# Single-pass absorption limit of an ultrathin superconducting sheet

In the limit of vanishing thickness at fixed sheet resistance and fixed real permittivity, a film absorbs light as a resistive sheet. Let the sheet resistance at the optical frequency be $R_s$ and define the dimensionless sheet admittance $y=Z_0/R_s$, where $Z_0=\mu_0 c$ is the impedance of vacuum. Between a lossless incident medium of index $n_1$ and a lossless exit medium of index $n_2$, the sheet absorbs at normal incidence the fraction

$$A=\frac{4n_1y}{(n_1+n_2+y)^2}\;\le\;\frac{n_1}{n_1+n_2},$$

with equality at $y=n_1+n_2$. The derivation starts from Maxwell's equations in a film of finite thickness, takes the sheet limit, and then maximises the absorbed fraction.

## Premises and conventions

1. The film fills $0<z<d$ and is laterally uniform. The incident medium fills $z<0$, the exit medium fills $z>d$, and both are half-spaces with real positive indices.
2. Light arrives from $z<0$ at normal incidence. No wave arrives from the exit side. This is the meaning of "single-pass" here: light that has left the film does not return to it.
3. All media are non-magnetic and respond linearly and locally. The film has a real conductivity $\sigma>0$ and a real relative permittivity $\varepsilon'$, both taken at the optical angular frequency $\omega$.
4. Fields vary as $e^{-i\omega t}$, and amplitudes are peak values. The electric field is $E(z)$ along $x$ and the magnetic field is $H(z)$ along $y$.

The sheet resistance is $R_s=1/(\sigma d)$. Since $\sigma$ is the optical value, $R_s$ is an optical quantity too, and the zero dc resistance of the superconducting state does not enter it.

It is convenient to use $h=Z_0H$, which has the unit of an electric field, and $k_0=\omega/c$.

## Step 1: fields inside the film

For the chosen field directions, Faraday's and Ampère's laws read

$$\frac{dE}{dz}=i\omega\mu_0H,\qquad -\frac{dH}{dz}=\sigma E-i\omega\varepsilon_0\varepsilon' E .$$

With $\mu_0/Z_0=1/c$ and $Z_0\varepsilon_0=1/c$ they become

$$\frac{dE}{dz}=ik_0h,\qquad \frac{dh}{dz}=ik_0N^2E,\qquad N^2=\varepsilon'+\frac{i\sigma}{\omega\varepsilon_0}.$$

Differentiating the first equation and inserting the second gives $d^2E/dz^2=-k_0^2N^2E$. The solution that takes the values $E(d)$ and $h(d)$ at the exit face is

$$E(z)=E(d)\cos[Nk_0(d-z)]-\frac{i}{N}\,h(d)\sin[Nk_0(d-z)],$$

and $h=(ik_0)^{-1}dE/dz$ then gives

$$h(z)=-iN\,E(d)\sin[Nk_0(d-z)]+h(d)\cos[Nk_0(d-z)].$$

At $z=0$, with $\delta=Nk_0d$, the two faces are linked by

$$\begin{pmatrix}E(0)\\h(0)\end{pmatrix}=
\begin{pmatrix}\cos\delta&-\dfrac{i}{N}\sin\delta\\ -iN\sin\delta&\cos\delta\end{pmatrix}
\begin{pmatrix}E(d)\\h(d)\end{pmatrix}.$$

This relation holds for any thickness under the premises.

## Step 2: the sheet limit

Let $d\to0$ while $\sigma d=1/R_s$ and $\varepsilon'$ stay fixed. The combination that survives is

$$k_0dN^2=k_0d\,\varepsilon'+i\,\frac{k_0\sigma d}{\omega\varepsilon_0}
=k_0d\,\varepsilon'+iZ_0\sigma d\;\longrightarrow\;iy .$$

Here $k_0/(\omega\varepsilon_0)=1/(c\varepsilon_0)=Z_0$ was used. It follows that

- $\delta^2=k_0d\,(k_0dN^2)\to0$, so $\cos\delta\to1$ and $\sin\delta/\delta\to1$;
- $\dfrac{\sin\delta}{N}=k_0d\,\dfrac{\sin\delta}{\delta}\to0$;
- $-iN\sin\delta=-i\,k_0dN^2\,\dfrac{\sin\delta}{\delta}\to-i\,(iy)=y$.

The link between the faces becomes

$$E(0)=E(d),\qquad h(0)=h(d)+y\,E(d).$$

The electric field is continuous. The magnetic field drops by $E/R_s$, which is the current per unit width carried by the sheet.

## Step 3: reflected and transmitted amplitudes

Take an incident wave of unit amplitude at the sheet, a reflected amplitude $r$ and a transmitted amplitude $t$. In a medium of index $n$, the equations of Step 1 with $N=n$ give $h=nE$ for a wave travelling towards $+z$ and $h=-nE$ for one travelling towards $-z$. Therefore

$$E(0)=1+r,\qquad h(0)=n_1(1-r),\qquad E(d)=t,\qquad h(d)=n_2t .$$

The sheet conditions turn into two linear equations:

$$1+r=t,\qquad n_1(1-r)=(n_2+y)\,t .$$

Insert $r=t-1$ into the second equation: $n_1(2-t)=(n_2+y)t$. Hence

$$t=\frac{2n_1}{n_1+n_2+y},\qquad r=t-1=\frac{n_1-n_2-y}{n_1+n_2+y}.$$

## Step 4: the absorbed fraction

The time-averaged power flow per area is $\tfrac{1}{2}\mathrm{Re}(EH^*)$. For a single wave in a medium of real index $n$ this is $n|E|^2/(2Z_0)$ in its direction of travel. In the incident medium the net flow is proportional to

$$\mathrm{Re}\,[(1+r)\,n_1(1-r^*)]=n_1(1-|r|^2),$$

because $r-r^*$ is imaginary. The reflected and transmitted fractions are thus

$$\mathcal R=|r|^2,\qquad \mathcal T=\frac{n_2}{n_1}|t|^2 .$$

What enters and does not leave is absorbed, so $A=1-\mathcal R-\mathcal T$. With the amplitudes of Step 3,

$$A=\frac{(n_1+n_2+y)^2-(n_1-n_2-y)^2-4n_1n_2}{(n_1+n_2+y)^2}.$$

The difference of the two squares is $4n_1(n_2+y)$. The terms $4n_1n_2$ cancel, leaving

$$\boxed{A=\frac{4n_1y}{(n_1+n_2+y)^2}}$$

Joule heating gives the same result by a separate route. The sheet dissipates $|t|^2/(2R_s)$ per area, and the incident wave delivers $n_1/(2Z_0)$. Their ratio is $y|t|^2/n_1$, which equals the boxed expression.

## Step 5: the maximum

Write $s=n_1+n_2$. From $4sy=(s+y)^2-(y-s)^2$ it follows that

$$A=\frac{n_1}{s}\,\frac{4sy}{(s+y)^2}=\frac{n_1}{n_1+n_2}\left[1-\left(\frac{y-s}{y+s}\right)^2\right].$$

The squared term is non-negative and vanishes for $y=s$ alone. The global maximum over all $y>0$ is therefore

$$\boxed{A_{\max}=\frac{n_1}{n_1+n_2}\quad\text{at}\quad y=n_1+n_2,\quad\text{that is}\quad R_s=\frac{Z_0}{n_1+n_2}}$$

At this point $t=n_1/s$ and $r=-n_2/s$. The light that is not absorbed divides into $\mathcal R=n_2^2/s^2$ and $\mathcal T=n_1n_2/s^2$, with the sum $n_2/s$.

The cost of missing the optimum depends on the ratio $q=y/s$ through

$$\frac{A}{A_{\max}}=\frac{4q}{(1+q)^2}.$$

This expression does not change when $q$ is replaced by $1/q$. A sheet resistance twice the optimum and one half the optimum both give $8/9$ of the maximum.

## Step 6: consequences

**Free-standing sheet.** For $n_1=n_2$ the maximum is $1/2$, whatever the common index. A free-standing sheet in vacuum reaches it at $y=2$, or $R_s=Z_0/2$.

**Side of illumination.** Exchanging $n_1$ and $n_2$ leaves the denominator of $A$ unchanged. The same sheet therefore absorbs a fraction larger by the index ratio when lit from the high-index side. The maximum exceeds one half if and only if $n_1>n_2$.

**Reactive response.** Suppose that $b=k_0d\,\varepsilon'$ is also held fixed as $d\to0$. Then $k_0dN^2=b+iy$, and the limits of Step 2 hold with $y$ replaced by $y-ib$. The current in phase with the field is still set by $y$, so the heating ratio $y|t|^2/n_1$ gives

$$A=\frac{4n_1y}{(n_1+n_2+y)^2+b^2}.$$

For given $y$, this is largest at $b=0$. The bound $n_1/(n_1+n_2)$ thus also covers sheets with a reactive response of either sign.

**Origin of the bound.** Let a second coherent wave of amplitude $a_2$ arrive from the exit side, together with the first of amplitude $a_1$. By linearity, the field at the sheet is the sum of the two transmitted fields:

$$E=\frac{2(n_1a_1+n_2a_2)}{s+y}.$$

The ratio of absorbed to total incoming power is

$$\frac{y|E|^2}{n_1|a_1|^2+n_2|a_2|^2}
=\frac{4sy}{(s+y)^2}\cdot\frac{|n_1a_1+n_2a_2|^2}{s\,(n_1|a_1|^2+n_2|a_2|^2)} .$$

By the Cauchy–Schwarz inequality the last factor is at most 1, and it equals 1 for $a_1=a_2$. With $a_2=0$ it is $n_1/s$. The single-pass limit is therefore the share of the incident power that lies in the one combination of incoming waves which the sheet can absorb. With $a_1=a_2$ and $y=s$, the sheet absorbs everything.

**Detection efficiency.** Take $A$ as the probability that a single incident photon is absorbed in the film, and let a photon count require such absorption. If an absorbed photon triggers a count with probability $P\le1$, the efficiency is $\eta=AP\le A$. Under the premises above, $\eta\le n_1/(n_1+n_2)$.

## Step 7: the absorbed fraction at finite thickness

The matrix of Step 1 supplies a test of the sheet limit. With $E(d)=t$ and $h(d)=n_2t$, the fields at the entrance face are $E(0)=Bt$ and $h(0)=Ct$, where

$$B=\cos\delta-\frac{i n_2}{N}\sin\delta,\qquad C=n_2\cos\delta-iN\sin\delta .$$

From $1+r=Bt$ and $n_1(1-r)=Ct$ one finds

$$t=\frac{2n_1}{n_1B+C},\qquad r=\frac{n_1B-C}{n_1B+C}.$$

Since $|n_1B+C|^2-|n_1B-C|^2=4n_1\mathrm{Re}(BC^*)$, energy balance gives

$$A_d=\frac{4n_1\left[\mathrm{Re}(BC^*)-n_2\right]}{|n_1B+C|^2}.$$

In the sheet limit $B\to1$ and $C\to n_2+y$, and $A_d$ returns to the boxed result of Step 4.

## Numerical illustration: a WSi film on fused silica, lit from vacuum

The following numbers describe a model of this stack. The vacuum wavelength is 1550 nm and the film is 5 nm thick. The assumed optical sheet resistance is 400 Ω per square, the assumed real permittivity of the film is $\varepsilon'=$ 10, and the assumed substrate index is $n_2=$ 1.45. The incident medium is vacuum, $n_1=1$, and the substrate is treated as a half-space. The results belong to this model.

**Sheet admittance.** With $Z_0=$ 376.7 Ω,

$$y=\frac{Z_0}{R_s}=0.942.$$

**Power balance.** The formulas of Steps 3 and 4 give:

| Fraction of incident power | Value |
|---|---|
| Absorbed, $A$ | 32.75 % |
| Reflected, $\mathcal R$ | 16.84 % |
| Transmitted, $\mathcal T$ | 50.42 % |

The unrounded values add up to the full incident power.

**Limit.** For this pair of media, $A_{\max}=1/(1+n_2)=$ 40.8 %. It requires a sheet resistance of $Z_0/(1+n_2)=$ 154 Ω per square. The model film is more resistive than that and reaches 80.2 % of the limit.

How does the absorbed fraction vary with the sheet resistance, and does the optimum depend on the side of illumination? The plot shows the sheet formula for light arriving from vacuum and from the substrate, with the substrate index fixed at 1.45. Both curves peak at the same sheet resistance, but the maximum is 40.8 % from vacuum and 59.2 % from the substrate.

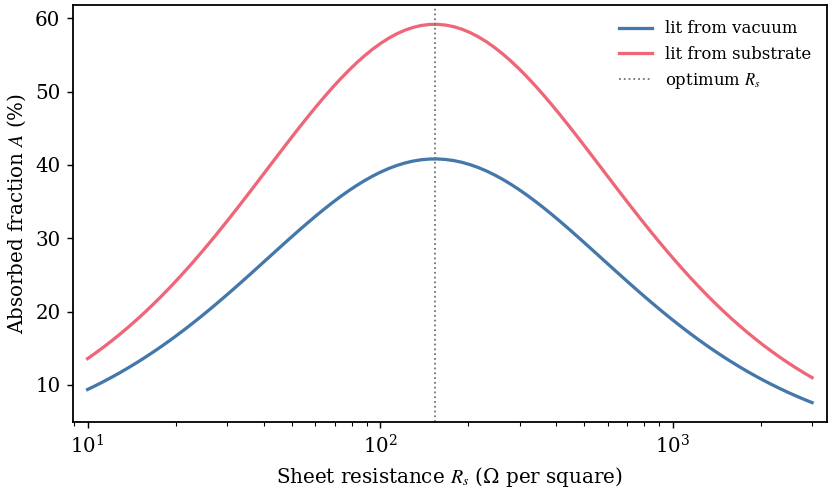

**Finite thickness.** The formula of Step 7, with the same $R_s$ and the assumed $\varepsilon'$, gives $A_d=$ 32.65 %. It differs from the sheet value by less than one hundredth of that value, so the sheet formula serves this model film to that accuracy.

Even with an optimal sheet resistance and a count for every absorbed photon, the single-pass efficiency of a sheet on this model substrate, lit from vacuum, cannot exceed 40.8 %.